# Reading group probabilities and magnetisation in a small Ising cell

Fifteen spins, each +1 or −1, sit on a periodic 3 × 5 square lattice. The coupling $J$ favours parallel neighbours. With only $2^{15}$ states, this model can be summed exactly. Panel (a) sorts the states by $|M|$, the size of the total spin. Panel (b) shows the average of $|m| = |M|/15$. Before you look, decide what $\langle|m|\rangle$ should be at $J=0$.

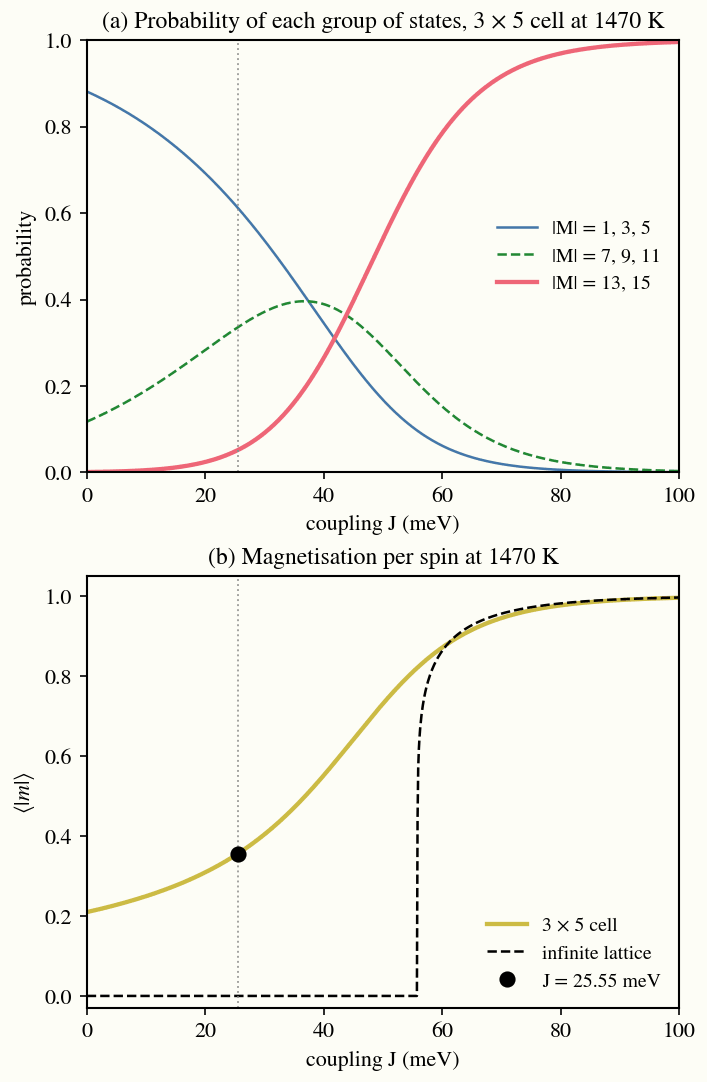

**1. Start at the left edge.** In (b), the yellow curve starts near 0.21, not at zero. Without coupling there is no order, but 15 random signs rarely cancel, and an odd number never can. The random-walk estimate $\sqrt{2/(15\pi)} \approx 0.21$ accounts for the height.

**2. Read a crossing as a balance of numbers.** In (a), find where blue meets salmon, near 42 meV. The two groups are equally probable there, but their states are not. Blue holds 28,886 states and salmon only 32: two fully aligned, thirty with one spin reversed. An average salmon state is therefore $28886/32 \approx 900$ times as probable as an average blue one. A low group curve can hide very probable individual states. In fact, for any $J>0$ the two fully aligned states are the likeliest of all, even where salmon lies close to the floor.

**3. Carry one coupling from panel to panel.** On the dotted line, read about 0.61, 0.34 and 0.05 for blue, green and salmon. Give the groups rough central values of 3, 9 and 14 for $|M|$:

$$\langle|m|\rangle \approx \frac{0.61\times3+0.34\times9+0.05\times14}{15} \approx 0.37$$

The black dot lies slightly lower, near 0.36, because states within a group aren't evenly spread around its central value.

**4. Ask whether the dot means order.** Drop from it to the dashed curve, the spontaneous magnetisation of the infinite lattice. It is zero there and rises only near 56 meV. So the dot shows fluctuations in a small cell, strengthened by coupling, and not a ferromagnetic phase. The yellow curve alone couldn't have told you that.

Time and hardware: the calculation behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
